# Nonlinear scaling fields and analytic corrections to scaling

## 1. Premises

I take a spin model on a $d$-dimensional lattice and a real-space blocking that multiplies the lattice spacing by $\exp(l)$. The free energy per site in units of $k_BT$ is $f=-N^{-1}\ln Z$, for $N\to\infty$. I work in a neighbourhood of the critical fixed point, under four premises.

1. The blocking can be interpolated to continuous $l$. The couplings $u_i$, measured from the fixed point, obey an analytic flow with a diagonal linear part and $a_{ijk}=a_{ikj}$:

$$\frac{\mathrm du_i}{\mathrm dl}=y_iu_i+\sum_{j,k}a_{ijk}u_ju_k+O(u^3).\tag{1}$$

2. The irrelevant scaling fields vanish. The $u_i$ are finitely many relevant couplings, with $y_i>0$.
3. Blocking preserves $Z$. A step $\delta l$ contributes a spin-independent term $G(u)\,\delta l$ per site to $f$, with $G$ analytic.
4. The starting values of the $u_i$ are analytic in the temperature and the applied fields.

I write $D=\sum_i(\mathrm du_i/\mathrm dl)\,\partial/\partial u_i$ for the derivative along the flow. For a list $n$ of non-negative integers, $u^n=\prod_iu_i^{n_i}$ has degree $|n|=\sum_in_i$, and $n\cdot y=\sum_in_iy_i$.

## 2. Constructing the scaling fields

I look for coordinates $g_i=u_i+O(u^2)$ that satisfy

$$Dg_i=y_ig_i,\qquad\text{so that}\qquad g_i(l)=g_i(0)\exp(y_il).\tag{2}$$

I try $g_i=u_i+\sum_{j,k}b_{ijk}u_ju_k$ with $b_{ijk}=b_{ikj}$. By (1), $D(u_ju_k)=(y_j+y_k)u_ju_k+O(u^3)$, and therefore

$$(D-y_i)g_i=\sum_{j,k}\left[a_{ijk}-(y_i-y_j-y_k)\,b_{ijk}\right]u_ju_k+O(u^3).$$

Setting each bracket to zero gives

$$g_i=u_i+\sum_{j,k}\frac{a_{ijk}}{y_i-y_j-y_k}\,u_ju_k+O(u^3).\tag{3}$$

The higher orders follow by induction. Suppose the lowest-degree terms left in $(D-y_i)g_i$ include $R\,u^n$. Adding $\rho\,u^n$ to $g_i$ changes this remainder by $\rho\,(n\cdot y-y_i)u^n$ plus terms of higher degree, so the choice $\rho=R/(y_i-n\cdot y)$ removes it. Every degree can be cleared in this way, provided that

$$y_i\ne n\cdot y\qquad\text{for all }|n|\ge2.\tag{4}$$

The flow is analytic and its eigenvalues are positive. Under (4), Poincaré's linearisation theorem then makes the series converge near the fixed point, where (2) holds with no remainder.

## 3. Resonance gives logarithms

Suppose (4) fails in a single instance, $y_i=y_j+y_k$. Let $r$ be the total coefficient of $u_ju_k$ in the flow of $u_i$. The induction still removes the other monomials, but this one stays:

$$Dg_i=y_ig_i+r\,g_jg_k.$$

The fields $g_j$ and $g_k$ obey (2), so $g_jg_k\exp(-y_il)$ is constant along the flow. Multiplying by $\exp(-y_il)$ and integrating, I get

$$g_i(l)=\exp(y_il)\left[g_i(0)+r\,l\,g_j(0)g_k(0)\right].$$

Since $D\ln|g_j|=y_j$, the combination

$$\tilde g_i=g_i-\frac{r}{y_j}\,g_jg_k\ln|g_j|$$

satisfies $D\tilde g_i=y_i\tilde g_i$. Pure exponential scaling is restored, but for $r\neq0$ the scaling field is no longer analytic. From here on I assume (4).

## 4. The free energy

A step $\delta l$ reduces the number of sites by the factor $\exp(-d\,\delta l)$. Premise 3 therefore reads

$$f(u(l))=G\,\delta l+\exp(-d\,\delta l)\,f(u(l+\delta l))$$

to first order in $\delta l$, which gives

$$(d-D)f=G.\tag{5}$$

In the new coordinates $D=\sum_iy_ig_i\,\partial/\partial g_i$, so $Dg^n=(n\cdot y)g^n$. With $G=\sum_nG_ng^n$, a particular solution of (5) is

$$f_r=\sum_n\frac{G_n}{d-n\cdot y}\,g^n.$$

If $d=n\cdot y$ for some $n$, that term has to be replaced by $-(G_n/y_j)\,g^n\ln|g_j|$, with $g_j$ a factor of $g^n$; substitution in (5) confirms it. I assume that this second kind of resonance is absent too. Because all $y_i$ are positive, the denominators are then bounded away from zero, and $f_r$ is analytic.

The rest, $f_s=f-f_r$, obeys $Df_s=d\,f_s$. Integrating along the flow gives

$$f_s(\{g_i\})=\exp(-dl)\,f_s(\{g_i\exp(y_il)\}).$$

I now take two relevant couplings: a thermal one, $u_t$, even under reversal of the order parameter, and an ordering one, $u_h$, odd under it. I choose $l$ so that $|g_t|\exp(y_tl)$ equals a small fixed constant, which I absorb into a function $Y_\pm$:

$$f_s=|g_t|^{2-\alpha}\,Y_\pm\!\left(\frac{g_h}{|g_t|^{\Delta}}\right),\qquad 2-\alpha=\frac{d}{y_t},\qquad\Delta=\frac{y_h}{y_t}.\tag{6}$$

The label $\pm$ is the sign of $g_t$, taken positive above the transition. By symmetry $Y_\pm$ is even. I assume it is smooth on $x\ge0$, with

$$Y_\pm(x)=Y_0^\pm+Y_1^\pm|x|+\tfrac12Y_2^\pm x^2+O(|x|^3).$$

The term in $|x|$ allows for spontaneous order below the transition, and $Y_1^+=0$.

## 5. The ordering susceptibility

To second order, the symmetry restricts the flow to

$$\frac{\mathrm du_t}{\mathrm dl}=y_tu_t+p\,u_t^2+q\,u_h^2,\qquad\frac{\mathrm du_h}{\mathrm dl}=y_hu_h+s\,u_tu_h.$$

Equation (3) then gives

$$g_t=u_t-\frac{p}{y_t}u_t^2+\frac{q}{y_t-2y_h}u_h^2+\dots,\qquad g_h=u_h\left(1-\frac{s}{y_t}u_t+\dots\right).$$

Let $t=(T-T_c)/T_c$, and let $h$ be the ordering field in units of $k_BT$. I assume that $\partial u_t/\partial t$ and $\partial u_h/\partial h$ are nonzero at the critical point. By premise 4 the $g_i$ are analytic in $t$ and $h$, with the same parities as the $u_i$. A constant multiple of $g_i$ also obeys (2), so I can normalise them to

$$g_t=t+bt^2+ch^2+\dots,\qquad g_h=h\,(1+et+\dots).\tag{7}$$

In the special case $u_t=t$, $u_h=h$, the coefficients are $b=-p/y_t$, $c=q/(y_t-2y_h)$ and $e=-s/y_t$.

I define $\chi=-\partial^2f/\partial h^2$ at $h\to0^+$ and $t\neq0$, so I need the $h^2$ term of (6). I write

$$g_t=g_0(t)+c(t)h^2+O(h^4),\qquad g_h=z(t)h+O(h^3),$$

with $g_0=t+bt^2+\dots$, $c(0)=c$ and $z=1+et+\dots$. The three terms of $Y_\pm$ contribute as follows.

- The $Y_0^\pm$ term gives $\pm(2-\alpha)\,c(t)\,Y_0^\pm|g_0|^{1-\alpha}h^2$, because $|g_t|=|g_0|\pm c(t)h^2+\dots$
- The $Y_1^\pm$ term is $|h|$ times a function of $h^2$, so it has no $h^2$ term.
- The $Y_2^\pm$ term gives $\tfrac12Y_2^\pm z^2|g_0|^{2-\alpha-2\Delta}h^2$.

With $\gamma=2\Delta-2+\alpha=(2y_h-d)/y_t$, their sum leads to

$$\chi=-Y_2^\pm z^2|g_0|^{-\gamma}\mp2(2-\alpha)\,c(t)\,Y_0^\pm|g_0|^{1-\alpha}+\chi_r(t),$$

where $\chi_r$ comes from $f_r$ and is analytic. I insert $z^2=1+2et+\dots$ and $|g_0|^{-\gamma}=|t|^{-\gamma}(1-\gamma bt+\dots)$ to obtain

$$\boxed{\chi=A_\pm|t|^{-\gamma}(1+at+\dots)+B_\pm|t|^{1-\alpha}(1+\dots)+\chi_r(t)}\tag{8}$$

$$A_\pm=-Y_2^\pm,\qquad a=2e-\gamma b,\qquad B_\pm=\mp2(2-\alpha)\,c\,Y_0^\pm.$$

The brackets in (8) are power series in $t$: these are the analytic corrections to scaling. The coefficient $a$ is the same on both sides of the transition. The term $|t|^{1-\alpha}$ is singular, although it arises from the analytic term $ch^2$ in $g_t$.

## 6. The uniform susceptibility of an antiferromagnet

I take a uniaxial antiferromagnet with two equivalent sublattices, a moment $m$ per site and $T_c=T_N$. Its ordering field $h$ is staggered, so (8) describes the staggered susceptibility. A uniform field $H$ along the axis supplies a further variable, $\eta=m\mu_0H/k_BT$.

Exchanging the sublattices sends $(h,\eta)$ to $(-h,\eta)$, and reversing all spins sends it to $(-h,-\eta)$. I assume that $\eta$ adds no relevant coupling and enters through the starting values of $u_t$ and $u_h$, which respect both symmetries. At $h=0$ the first symmetry forces $g_h=0$ for every $\eta$, and the second makes $g_t$ even in $\eta$:

$$g_t=g_0(t)+\kappa\,(1+wt+\dots)\,\eta^2+O(\eta^4).\tag{9}$$

I define $\chi_u=-\partial^2f/\partial\eta^2$ at $\eta=0$. The mean moment per site is $-m\,\partial f/\partial\eta$, so its derivative with respect to $H$ is $\mu_0m^2\chi_u/k_BT$.

Since $g_h=0$, equation (6) reduces to $f_s=Y_0^\pm|g_t|^{2-\alpha}$, and no term in $|t|^{-\gamma}$ appears. Differentiating twice with (9) gives

$$\chi_u=B^u_\pm|t|^{1-\alpha}(1+a_ut+\dots)+\chi_{u,r}(t),\tag{10}$$

$$B^u_\pm=\mp2(2-\alpha)\,\kappa\,Y_0^\pm,\qquad a_u=w+(1-\alpha)b,$$

with $\chi_{u,r}$ analytic.

To fix the amplitude I use the zero-field heat capacity $C$ per site, taking $0<\alpha<1$ and $Y_0^\pm\ne0$. The energy per site is $-k_BT^2\,\partial f/\partial T$, so

$$\frac{C}{k_B}=-\frac{\partial}{\partial t}\left[(1+t)^2\frac{\partial f}{\partial t}\right]\sim K_\pm|t|^{-\alpha},\qquad K_\pm=-(2-\alpha)(1-\alpha)Y_0^\pm.$$

Eliminating $Y_0^\pm$, I find

$$B^u_\pm=\pm\frac{2\kappa K_\pm}{1-\alpha},\qquad\lim_{t\to0}\frac{\mathrm d\chi_u/\mathrm dt}{C/k_B}=2\kappa.\tag{11}$$

For $\kappa\neq0$, the uniform susceptibility is thus finite and continuous at $T_N$, while its slope diverges like the heat capacity. The same $\kappa$ fixes the Néel line. Setting $g_t=0$ in (9) gives $t=-\kappa\eta^2+O(\eta^4)$, that is,

$$T_N(H)=T_N\left[1-\kappa\left(\frac{m\mu_0H}{k_BT_N}\right)^2+O(H^4)\right].\tag{12}$$

## 7. Numerical illustration

I use a model uniaxial antiferromagnet in $d=$ 3 dimensions. All the following parameters are assumed, and the results belong to the model.

| Assumed quantity | Value |
|---|---|
| Eigenvalues $y_t$, $y_h$ | 1.6, 2.5 |
| Flow coefficient $p$ | −0.8 |
| Field coefficient $\kappa$ | 0.25 |
| Heat-capacity amplitudes $K_+$, $K_-$ | 1, 2 |
| Néel temperature $T_N$ | 70 K |
| Moment $m$ | 5 $\mu_B$ |

Here $y_t<y_h<d<2y_t$. Every $n\cdot y$ with $|n|\ge2$ therefore exceeds $y_t$, $y_h$ and $d$, and every other $n\cdot y$ lies below $d$, so neither kind of resonance occurs. The exponents are $\alpha=$ 0.125 and $\gamma=$ 1.25.

I also assume that at $h=0$ the starting value is $u_t=t+\kappa\eta^2$, that the flow is $\mathrm du_t/\mathrm dl=y_tu_t+pu_t^2$ with no higher terms, and that the premises hold over the temperatures tabulated below. The scaling field then has the closed form

$$g_t=\frac{u_t}{1-bu_t},\qquad b=-\frac{p}{y_t},$$

because $Dg_t=y_tu_t(1-bu_t)/(1-bu_t)^2=y_tg_t$. Its $\eta^2$ coefficient is $\kappa/(1-bt)^2$, so $w=2b$ and $a_u=(3-\alpha)b$. The singular part of the susceptibility and its local exponent are

$$\chi_{u,s}=B^u_\pm|t|^{1-\alpha}(1-bt)^{-(3-\alpha)},\qquad\zeta=\frac{\mathrm d\ln|\chi_{u,s}|}{\mathrm d\ln|t|}=1-\alpha+\frac{a_ut}{1-bt}.\tag{13}$$

The parameters give $b=$ 0.500 and $a_u=$ 1.438. From (11), $B^u_+=$ 0.571 and $B^u_-=$ −1.14. The table compares the singular part of (10), truncated at two orders, with (13).

| $t$ | Leading power | With factor $1+a_ut$ | Closed form (13) | $\zeta$ |
|---|---|---|---|---|
| −0.1 | −0.1524 | −0.1305 | −0.1325 | 0.738 |
| −0.01 | −0.02032 | −0.02003 | −0.02003 | 0.861 |
| 0.01 | 0.01016 | 0.01031 | 0.01031 | 0.889 |
| 0.1 | 0.07620 | 0.08716 | 0.08831 | 1.026 |

At $t=$ −0.1 and $t=$ 0.1, the leading power misses the closed form by 15 % and 14 %. The first analytic correction reduces these errors to 1.5 % and 1.3 %. The local exponent lies below its limit $1-\alpha=$ 0.875 on the ordered side and above it on the disordered side.

Once the leading power $B^u_\pm|t|^{1-\alpha}$ is divided out, the two branches of $\chi_{u,s}$ join into one smooth curve through $T_N$. The figure shows this ratio against $t$ for $\alpha=$ 0.125 and $b=$ 0.500, with the leading power alone as the horizontal line at 1. The first analytic correction $1+a_ut$ is the tangent at $t=0$, with the same slope $a_u=$ 1.438 on both sides, and the closed form bends slightly above it as $|t|$ grows.

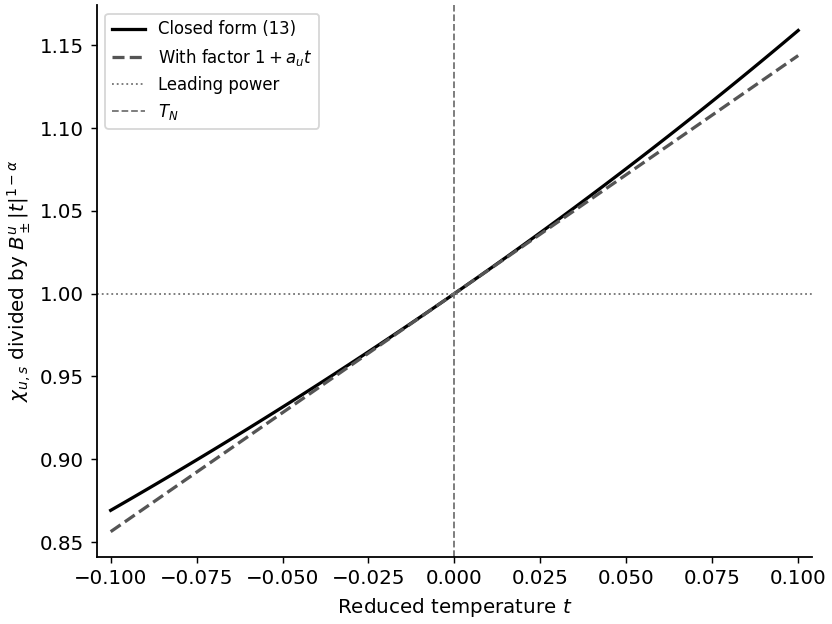

By (11), the ratio of $\mathrm d\chi_u/\mathrm dt$ to $C/k_B$ tends to 0.50 from both sides. By (12), the same coefficient $\kappa$ makes a field $\mu_0H=$ 1 T lower the model's Néel temperature by 0.0403 K, to order $H^2$.